# Electron count, exchange energy and entropy on one grid

Place two electrons in a model 2p orbital with density $\rho$. Integrate $\rho^p$ exactly along the radius, but replace the average over angles by six equally weighted directions, $\pm x,\pm y,\pm z$. This deliberately coarse grid is tested for two orientations of the orbital.

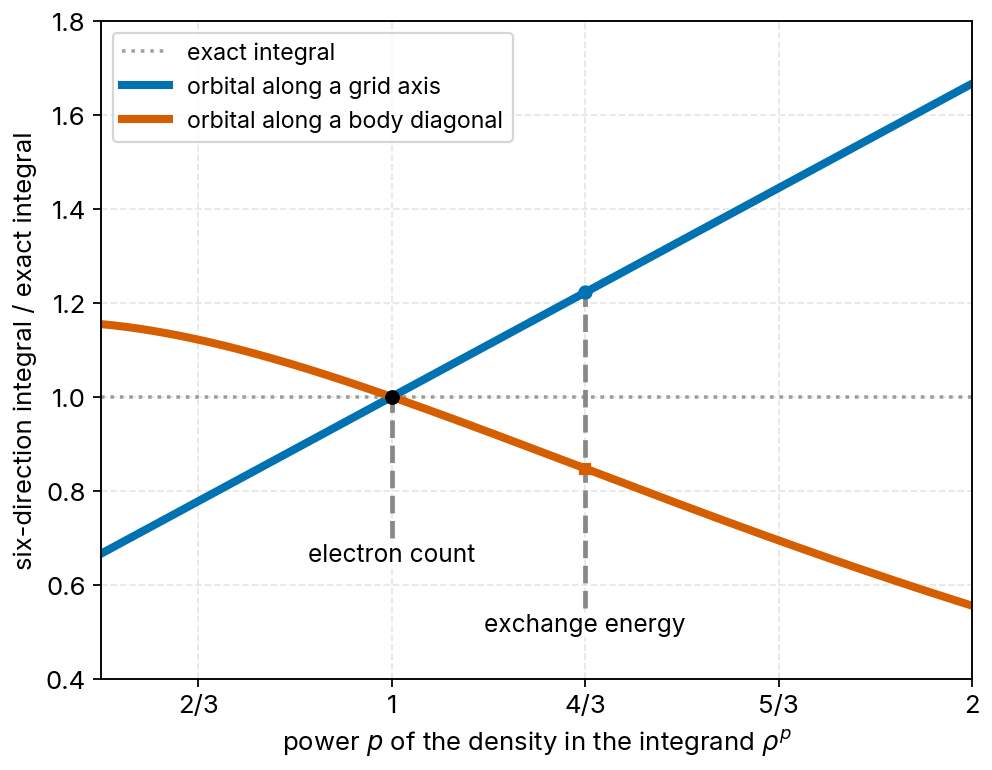

**1. What does turning the orbital do to the electron count?**

Nothing: both curves pass through the black point. The count needs only the average of $\cos^2\theta$, with $\theta$ measured from the orbital's axis. The squared cosines to $x$, $y$ and $z$ always sum to 1, so six directions give the exact average, 1/3.

**2. How much does turning it change the exchange energy?**

In the Dirac approximation this energy is proportional to $\int\rho^{4/3}d^3r$, and its exact value here is $-0.367$ hartree. Multiply its magnitude by the vertical gap between the two coloured markers. The result is about 0.14 hartree, nearly 4 eV, for a rotation that should cost nothing.

**3. Why do the curves change order at $p=1$?**

With the orbital along an axis, two directions hit the lobes and four lie in the nodal plane. Powers above 1 favour the oversampled peaks; powers below 1 expose the excess of zeros. Along a body diagonal, all six directions see the angular mean of the density. The power of a mean is too small for $p>1$ and too large for $p<1$.

**4. Can an entropy error predict the exchange error?**

Define $S=-\int\rho\ln\rho\,d^3r$, in atomic units. Since $d\rho^p/dp=\rho\ln\rho$ at $p=1$, where the count is exact, the error in $S$ is minus two electrons times a curve's slope there. The blue line rises by 1 over a width of 1.5, so $S$ is too low by $2\times\tfrac23=\tfrac43$. Following the same slope to $p=\tfrac43$ gives a relative exchange error of $\tfrac13\times\tfrac23\approx0.22$, which is where the blue marker sits. The orange curve bends, so its tangent gives only an estimate.